MISFIT THRESHOLD FOR RELAXATION BY PARTIAL DISLOCATIONS

1. Setting and statement

Elastic body. A film of thickness h lies on a semi-infinite substrate. Both are linear and isotropic, with the same shear modulus μ and Poisson ratio ν. The surface is flat and free of traction. The z axis is the outward normal. The depth is s = −z, with the surface at s = 0 and the interface at s = h.

Misfit. f = (a_s − a_f)/a_f, where a_s and a_f are the unstrained lattice parameters of substrate and film, and |f| ≪ 1. Positive f means tension. The coherent film has the elastic strains ε_xx = ε_yy = f. Hooke's law with σ_zz = 0 gives ε_zz = −2νf/(1 − ν) and

σ_xx = σ_yy = Mf,   M = 2μ(1 + ν)/(1 − ν).   (1)

The other stress components vanish, and the substrate is unstressed. The energy density of the film is Mf².

Glide plane. It contains the y axis and is inclined by φ to the surface, 0 < φ < π/2. Its unit normal is n = (sin φ, 0, cos φ). Within the film it forms a strip of width h/sin φ.

Burgers vector. Slip displaces the side into which n points by b = (b_x, b_y, b_z) relative to the other side. Glide requires b·n = 0, so b_z = −b_x tan φ. For a line along y, b_y is the screw component, b_z the edge component normal to the interface, and b_x the in-plane edge component. Write b_e = |b_x|. Slip with b_x > 0 lengthens the film along x. A dislocation has the relieving sign if f b_x > 0, and then f b_x = |f| b_e.

Fault. For a partial, b is not a lattice translation. The area swept by a leading partial carries a stacking fault of energy g > 0 per unit area. The trailing partial does not follow, and g is independent of strain and depth.

Result to be derived. A leading partial of the relieving sign can relax the film, however thick, only if

|f| > f*,   f* = g/(M b_e sin φ) = g(1 − ν)/[2μ(1 + ν) b_e sin φ].   (2)

For |f| > f* it does relax a sufficiently thick film. Its critical thickness h_c diverges as |f| falls to f*.

Route 1 balances the forces on one dislocation, in real space. Route 2 minimises the energy of a periodic network, with the elastic field solved by Fourier series. Neither uses a result of the other.

2. Route 1: forces on a threading partial

Configuration. One partial lies in the glide plane. A long straight misfit segment runs along y in the interface. At its end a threading arm crosses the film to the surface. The fault fills the strip behind the arm. If the arm advances toward +y, the misfit segment lengthens and the film relaxes.

Three forces act on the arm: that of the misfit stress, that of the fault, and that of the dislocation's own field. In linear elasticity they add.

Step 1. Misfit stress. By the Peach–Koehler law, a stress σ exerts the force (σ·b) × ℓ per unit length on a line with unit tangent ℓ. Its component in the glide plane is normal to the line and equals b·σ·n, counted positive when it enlarges the slipped area. With (1), σ·n = (Mf sin φ, 0, 0), so

b·σ·n = M f b_x sin φ.   (3)

This does not depend on the direction of the line. The components b_y and b_z drop out.

Step 2. Fault. An element of length dl that advances by dξ along its normal creates the fault area dl dξ. The fault therefore pulls back with the force g per unit length, also normal to the line. For the relieving sign the net outward force per unit length is

q = M|f| b_e sin φ − g.   (4)

For the opposite sign both terms are negative and the slipped area shrinks. From here on take the relieving sign.

Step 3. Resultant on the arm. Let η be the distance down the glide plane from the surface, measured perpendicular to y. An element of the arm that spans dη feels a normal force of size q dl, whose y component is q dη. Along the arm η runs from 0 to h/sin φ, and q is constant. Hence the resultant along y is

∫ q dη = q h/sin φ,   (5)

whatever the shape of the arm.

Step 4. Field near a straight line. Use polar coordinates R, θ about the line, with θ measured from the edge part of b, of length b_⊥ = (b_x² + b_z²)^(1/2). Close to the line the stresses are the Volterra fields of an unbounded medium. The edge part gives

σ_RR = σ_θθ = −D sin θ/R,   σ_Rθ = D cos θ/R,   D = μb_⊥/[2π(1 − ν)].

In plane strain its energy density is

[σ_RR² + σ_θθ² + 2σ_Rθ² − ν(σ_RR + σ_θθ)²]/(4μ) = D²(1 − 2ν sin²θ)/(2μR²).

The screw part has the shear stress μb_y/(2πR) and the energy density μb_y²/(8π²R²). The two parts share no stress component, so their energies add. Integrate over θ. A ring of radius R and width dR holds the energy K dR/R per unit length of line, where

K = C[b_x² + b_z² + (1 − ν)b_y²],   C = μ/[4π(1 − ν)].   (6)

Step 5. Line energy below the surface. Put the straight line at depth s and exclude a core of radius R₀ ≪ s. The cut that creates the line ends at the surface and has a finite width, so the energy outside the core is finite.

At fixed b the elastic problem contains two lengths, s and R₀. The energy per unit length is quadratic in b and has the dimension of μb², so it depends on these lengths through s/R₀ alone. By step 4, shrinking the core adds K times the decrease of ln R₀. The energy is therefore K ln(s/R₀) plus a constant.

Take the energies of the core and of the step left on the surface to be independent of s. Absorb them and the constant into one length r:

T(s) = K ln(s/r),   s ≫ r.   (7)

The derivative dT/ds = K/s is the image force that draws the line toward the surface.

Step 6. Pull of the misfit segment. Translate the arm by dy at fixed shape. The field around the arm is carried along unchanged, and the straight segment gains the length dy. The self-force on the arm thus has the resultant −T(h) along y. With (4) and (5), the total force is

F(h) = (M|f| b_e − g/sin φ) h − K ln(h/r).   (8)

Step 7. Threshold. The misfit term and the fault term are both proportional to h, so thickness cannot change the sign of their difference. The bracket in (8) vanishes at

|f| = g/(M b_e sin φ) = f*,

which is (2). Two cases follow.

(a) |f| ≤ f*. The first term of (8) is zero or negative, and the second is negative for h > r. The arm retreats at every such thickness, and the misfit segment is withdrawn.

(b) |f| > f*. Since ln(h/r)/h → 0, the ratio F/h tends to M b_e(|f| − f*) > 0. The arm advances in a sufficiently thick film.

Step 8. Critical thickness. For |f| > f* define a length L and set F = 0:

h_c = L ln(h_c/r),   L = K/[M b_e(|f| − f*)].   (9)

In these terms F = K[h/L − ln(h/r)]. This is convex in h, with its minimum K[1 − ln(L/r)] at h = L. Take L > e·r, with e the base of natural logarithms; this holds when |f| is close enough to f*. Then F has two zeros. The smaller lies between r and e·r, outside the range of (7). The larger exceeds L and is h_c. For h > h_c the force is positive.

Check of the configuration. The glide force per unit length on a straight segment at depth s, counted down the plane, is q − K sin φ/s in the film. In the substrate the misfit stress is absent and the force is −g − K sin φ/s. For h ≥ h_c we have qh/sin φ ≥ K ln(h/r) > K. The force thus points downward just above the interface and upward just below it. The segment is held at the interface, as supposed.

Step 9. Divergence. Put X = h_c/L, so that X > 1. Equation (9) becomes X − ln X = ln(L/r). Since 0 < ln X < X/2,

L ln(L/r) < h_c < 2L ln(L/r).   (10)

As |f| falls to f*, L grows without bound, and so do X and h_c. Then (ln X)/X → 0, and h_c/[L ln(L/r)] → 1. The divergence is a simple pole in |f| − f* multiplied by a logarithm.

3. Route 2: energy of a periodic network

Configuration. There are no threading arms. A family of infinite straight partials runs along y in the interface, with spacing p and density ρ = 1/p. Each is joined to the surface by its fault. A second family is the first rotated by 90° about z, with the same g and the same core. Crossings of lines and of faults are assigned no energy of their own.

The task is to find the energy W(ρ) per unit area of surface and compare it with W(0). Split every elastic field into its average over x and y at fixed depth and a periodic remainder of zero average. The remainder of the first family has wave vectors along x, that of the second along y. Different Fourier modes are orthogonal, so the three elastic energies add without cross terms.

Step 1. Average strain. The slipped planes of the first family are p sin φ apart, and each carries the slip b. The average plastic distortion in the film is the tensor with components b_i n_j/(p sin φ). Its in-plane strains are

ε_xx = ρb_x,   ε_yy = 0,   ε_xy = ρb_y/2.

The rotation by 90° exchanges xx with yy and reverses xy. The two families together give the plastic strain ρb_x in both in-plane directions, with no in-plane shear.

The semi-infinite substrate fixes the average total in-plane strain. Equilibrium and the free surface make the average stresses σ_xz, σ_yz and σ_zz vanish at every depth. The film is thus in the state (1), with f replaced by f − ρb_x. For the relieving sign its energy per unit area is

W_mean = Mh(|f| − ρb_e)².   (11)

For the opposite sign the minus becomes a plus and this energy rises with ρ. The remaining terms will be found positive, so that case gives no relaxation.

Step 2. Faults. Each line carries the fault area h/sin φ per unit length. Two families give

W_fault = 2ρgh/sin φ.   (12)

Step 3. Sources of the periodic field. Take the first family and work in the coordinates x, s. Give the lines a core by spreading each Burgers vector along the interface in a normalised Lorentzian of half-width w/2. The density of lines is then

N(x, s) = ρ δ(s − h) Σ_k exp(−|k|w/2) exp(ikx),   k = 2πmρ,

with m running over the integers. The term k = 0 belongs to the average and has been counted. The modes k and −k have equal energies, so take k > 0 and double.

The edge components produce plane strain. Introduce the Airy function χ by σ_xx = ∂²χ/∂s², σ_ss = ∂²χ/∂x² and σ_xs = −∂²χ/∂x∂s. The compatibility equation in the presence of dislocations reads

∇⁴χ = Y(b_x ∂N/∂s + b_z ∂N/∂x),   Y = 2μ/(1 − ν).   (13)

Reversing the sense of the lines reverses the whole right side and leaves the energy unchanged. For a mode χ_k(s) exp(ikx), the free surface requires χ_k = dχ_k/ds = 0 at s = 0. The mode must also decay at large depth.

Step 4. Green function. The solution of (∂²/∂s² − k²)²G = δ(s − s′) under these conditions is

G(s, s′) = [(1 + k|s − s′|) exp(−k|s − s′|) − (1 + k(s + s′) + 2k²ss′) exp(−k(s + s′))]/(4k³).   (14)

The first term has the required unit jump in its third derivative at s = s′. The second solves the homogeneous equation and cancels the value and the slope of the first at s = 0. From (13),

χ_k(s) = Yρ exp(−kw/2) [−b_x ∂G/∂s′ + ik b_z G], taken at s′ = h.

Step 5. Energy of an edge mode. The plane-strain energy density can be written

(∇²χ)²/(2Y) + (σ_xs² − σ_xx σ_ss)/(2μ).

The second term is a divergence and integrates to zero under the boundary conditions. Two integrations by parts turn the first into χ∇⁴χ/(2Y). Insert (13) and χ_k. The energy of mode k per unit area is

(Yρ²/2) exp(−kw) [b_x² ∂²G/∂s∂s′ + k²b_z² G], taken at s = s′ = h.

The terms in b_x b_z cancel because G is symmetric in s and s′. With u = kh, equation (14) gives at s = s′ = h

∂²G/∂s∂s′ = P₋(u)/(4k),   k²G = P₊(u)/(4k),

P_±(u) = 1 − (1 ± 2u + 2u²) exp(−2u).   (15)

Step 6. Energy of a screw mode. Write σ_yx = ∂ψ/∂s and σ_ys = −∂ψ/∂x. Compatibility gives ∇²ψ = −μb_y N, up to the same choice of line sense. The free surface requires ψ_k = 0 at s = 0. The Green function of k² − ∂²/∂s² is

H(s, s′) = [exp(−k|s − s′|) − exp(−k(s + s′))]/(2k).

The energy density is |∇ψ|²/(2μ). After one integration by parts, mode k holds the energy

(μρ²/2) exp(−kw) b_y² H(h, h),   H(h, h) = P₀(u)/(2k),   P₀(u) = 1 − exp(−2u).

Step 7. Sum of the modes. Add the edge and screw energies, double them, and use k = 2πmρ. One family has the periodic energy ρE per unit area, where

E(h, ρ) = C Σ_(m≥1) [exp(−kw)/m] [b_x² P₋(kh) + b_z² P₊(kh) + (1 − ν)b_y² P₀(kh)].   (16)

The prefactor comes out as Y/(8π) = μ/[4π(1 − ν)], the constant called C in (6). As there, abbreviate C[b_x² + b_z² + (1 − ν)b_y²] by K.

For u > 0 we have 0 < 1 − 2u + 2u² < 1 + 2u + 2u² < exp(2u). All three functions P therefore lie between 0 and 1. Also

Σ_(m≥1) exp(−2πmρw)/m < 1/[exp(2πρw) − 1] < 1/(2πρw).

Hence, for every h > 0 and ρ > 0,

0 < ρE < K/(2πw).   (17)

Step 8. Total energy. Add (11), (12) and 2ρE, and subtract W(0) = Mhf²:

ΔW = 2ρ[E − (M|f| b_e − g/sin φ)h] + Mhρ²b_e².

The round bracket vanishes at |f| = g/(M b_e sin φ), again the f* of (2). Thus

ΔW = 2ρ[E − M b_e h(|f| − f*)] + Mhρ²b_e².   (18)

If |f| ≤ f*, no term of (18) is negative and E is positive. The coherent film then has a lower energy than the network at every density and every thickness.

Step 9. Large thickness. By (17), ρE/h tends to zero as h → ∞, uniformly in ρ. So

ΔW/h → M[ρ²b_e² − 2ρb_e(|f| − f*)].

Minimise over ρ ≥ 0. For |f| ≤ f* the minimum is at ρ = 0. For |f| > f* it has the negative value −M(|f| − f*)² and lies at

ρ_eq = (|f| − f*)/b_e,   |f| − ρ_eq b_e = f*.   (19)

A sufficiently thick film above the threshold therefore relaxes. The second equation gives f* another meaning: it is the magnitude of the average elastic strain that the network leaves in an infinitely thick film.

Step 10. The first lines. At fixed h let ρ → 0. The sum over m with weight 1/m becomes an integral over dk/k. With t = 2h/(2h + w), and integrals from 0 to ∞,

∫ exp(−kw) P₀(kh) dk/k = ln(1 + 2h/w),

∫ exp(−kw) P_±(kh) dk/k = ln(1 + 2h/w) ∓ t − t²/2.

The logarithm is Frullani's integral. The other two terms come from integrating 2h and 2kh² against exp[−k(2h + w)]. The energy of an isolated line per unit length is then

E₀(h) = K ln(1 + 2h/w) + C[(b_x² − b_z²)t − (b_x² + b_z²)t²/2].   (20)

It is positive because its integrand is. By (18), the slope of ΔW at ρ = 0 is 2[E₀(h) − M b_e h(|f| − f*)]. Define the critical thickness as the thickness beyond which this slope stays negative. It is the largest root of

M b_e(|f| − f*) h_c = E₀(h_c).   (21)

Step 11. Divergence. Fix any thickness h₁. Since E₀(h₁) > 0, the slope at h₁ is positive once |f| − f* is small enough. At the same misfit the slope is negative for large h, because E₀ grows logarithmically. The largest root of (21) then exceeds h₁. As h₁ was arbitrary, h_c → ∞ when |f| falls to f*.

A network of finite density does not avoid this conclusion. By (18) and E > 0, a negative ΔW requires ρ < 2(|f| − f*)/b_e. Near the threshold the densities that could lower the energy thus tend to zero. For them E(h₁, ρ) tends to E₀(h₁), and ΔW at h₁ is positive.

Step 12. Comparison with route 1. For h ≫ w, t → 1 and (20) tends to K ln(2h/w) + C(b_x² − 3b_z²)/2. This has the form K ln(h/r) of (7), with

r = (w/2) exp[−C(b_x² − 3b_z²)/(2K)].   (22)

Equation (21) then becomes (9). The two routes give the same threshold and the same coefficient of the logarithm. Equation (22) translates between their core lengths.

4. A zinc-blende film on (001)

Geometry. Let a be the cubic lattice parameter of the film. Take x along [1, 1, 0], y along [−1, 1, 0] and z along [0, 0, 1]. The glide plane (111) has sin φ = √(2/3) and cos φ = 1/√3. The other three {111} planes follow by rotations of 90° about z, which leave the stress (1) unchanged.

Which partial leads. The (111) bilayers stack like the planes of a face-centred cubic lattice. A lattice vector from one layer to the next is

(a/2)[1, 1, 0] = (a/3)[1, 1, 1] + d,   d = (a/6)[1, 1, −2].

Successive layers thus sit at the lateral positions 0, d and 2d, and 3d is a lattice translation. Shifting the upper crystal by d moves a layer from position d to 2d and makes an intrinsic fault. Shifting it by −d would put that layer at the position of the one beneath. Premise: the leading partial makes the intrinsic fault. Its Burgers vector is then d, or one of the two vectors of equal length that differ from d by a lattice translation in the plane.

b | b_x | b_y | b_z | angle to the line
(a/6)[1, 1, −2] | a/(3√2) | 0 | −a/3 | 90°
(a/6)[−2, 1, 1] | −a/(6√2) | a/(2√2) | a/6 | 30°
(a/6)[1, −2, 1] | −a/(6√2) | −a/(2√2) | a/6 | 30°

The condition f b_x > 0 selects the 90° partial in tension and a 30° partial in compression. The products b_e sin φ are a/(3√3) and a/(6√3). From (2),

tension: f* = 3√3 g/(Ma);   compression: f* = 6√3 g/(Ma).   (23)

For the 90° partial b_x² = |b|²/3 and b_z² = 2|b|²/3. Hence K = C|b|², and (22) gives r = (w/2) exp(5/6).

Model film. Consider a tensile film of the kind of GaAs on InP(001). All its parameters are assumed: a = 0.56 nm, μ = 30 GPa, ν = 0.3, g = 0.05 J/m² and r = 0.1 nm. The results belong to this model and are not properties of the two compounds.

These values give M = 111 GPa, b_e = 0.132 nm, K = 1.11 eV/nm and w = 0.0869 nm. The threshold in tension is f* = 0.416 %, which corresponds to a film stress Mf* = 0.464 GPa. In compression the threshold would be 0.833 %.

The table lists critical thicknesses in tension at chosen multiples of f*. The last column is the root of (9) for the same Burgers vector and misfit with g set to zero.

f/f* | f (%) | h_c from (9) (nm) | h_c from (21) (nm) | h_c for g = 0 (nm)
8 | 3.33 | 0.925 | 0.997 | 0.717
4 | 1.67 | 3.43 | 3.47 | 2.27
2 | 0.833 | 14.5 | 14.5 | 5.95
1.1 | 0.458 | 225 | 225 | 12.8
1.01 | 0.421 | 3000 | 3000 | 14.3

The two routes differ by the terms in w/h that (20) retains. The difference is 7.7 % in the first row and less than one part in a thousand in the last. By (9), the fault raises the critical thickness by a factor of 1.29 in the first row and 210 in the last.

Compared with the same partial at g = 0, the partial that trails a fault needs a thicker film at every misfit shown, and the gap widens without bound as f falls to f*. The plot gives h_c against f/f* for the model film in tension, with g = 0.05 J/m², r = 0.1 nm and f* = 0.416 %. The curves of the two routes separate only at large misfit and rise together toward the threshold, while the curve without a fault reaches only 14.3 nm at f/f* = 1.01.

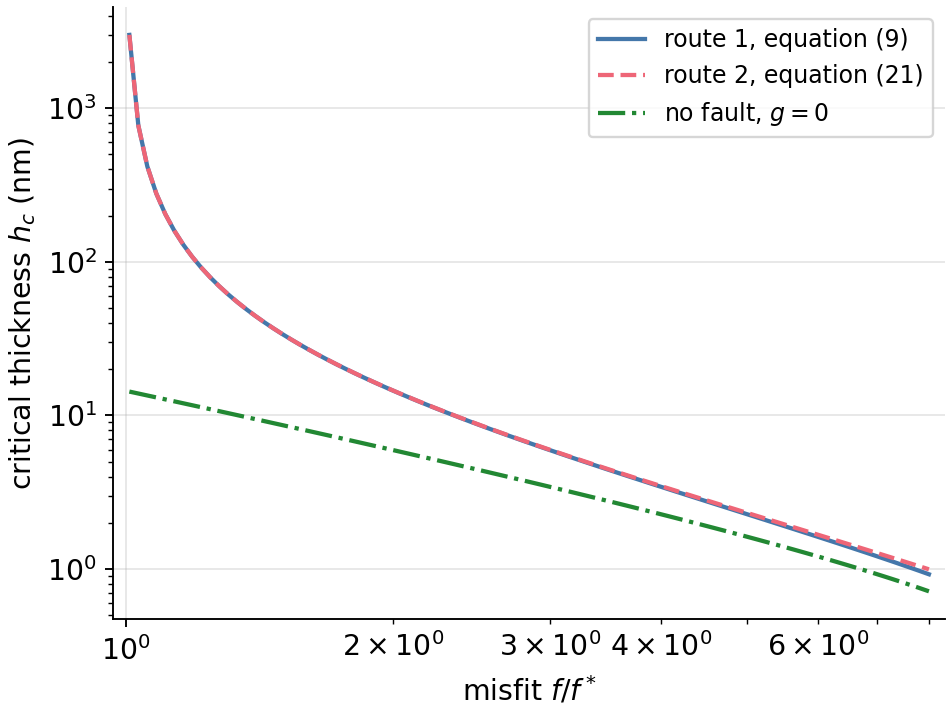

At a given misfit of 3 %, equation (19) puts the equilibrium spacing in an infinitely thick film at 5.11 nm. The network then removes the fraction 1 − f*/f = 0.861 of the misfit strain.

5. What each route assumes

Both routes:

• Linear isotropic elasticity, equal moduli in film and substrate, a semi-infinite substrate and a flat free surface.

• A misfit that is uniform through the film, so that the work of the misfit stress is proportional to h.

• A planar fault that reaches from the interface to the surface with constant g, so that its energy is also proportional to h. The ratio of these two terms is independent of h and equals |f|/f*.

• A leading partial of the relieving sign that acts alone. No trailing partial removes the fault, and no other mechanism relieves the strain.

Route 1 in addition:

• A threading partial already exists, and it glides without lattice friction.

• It is isolated. The stress acting on it, apart from its own field, is the full coherent stress (1).

• The misfit segment is long and the arm translates at fixed shape. The shape itself need not be known, by (5).

• The thickness is large compared with the core, and the energies of core and surface step do not depend on h. They enter through r.

Under these premises route 1 gives the direction in which an existing arm moves. Steps 1 to 3 use no elastic law, so the threshold can be stated for any uniform equibiaxial film stress: its magnitude must exceed g/(b_e sin φ). The moduli enter f* when this stress is converted to a strain. Step 7 needs two properties of the line energy, T > 0 and T/h → 0. Hence f* is independent of r and K.

Route 2 in addition:

• The lines are straight, infinite and equally spaced, in two perpendicular families of equal density, fault energy and core.

• Crossings have no energy of their own.

• The core is a Lorentzian of fixed width, with no separate energy for core or surface step.

• The density is free to take the value of lowest energy. No path by which the lines arrive is specified.

Under these premises route 2 gives the state of lowest energy among the periodic networks, the coherent film included. It contains the elastic interaction between the lines at every density, and so it also yields the equilibrium density and the residual strain (19). Its threshold rests on the bounds (17), which hold for every w > 0. Hence f* is independent of w, while h_c depends on the core through (20) and diverges at f* for every core width.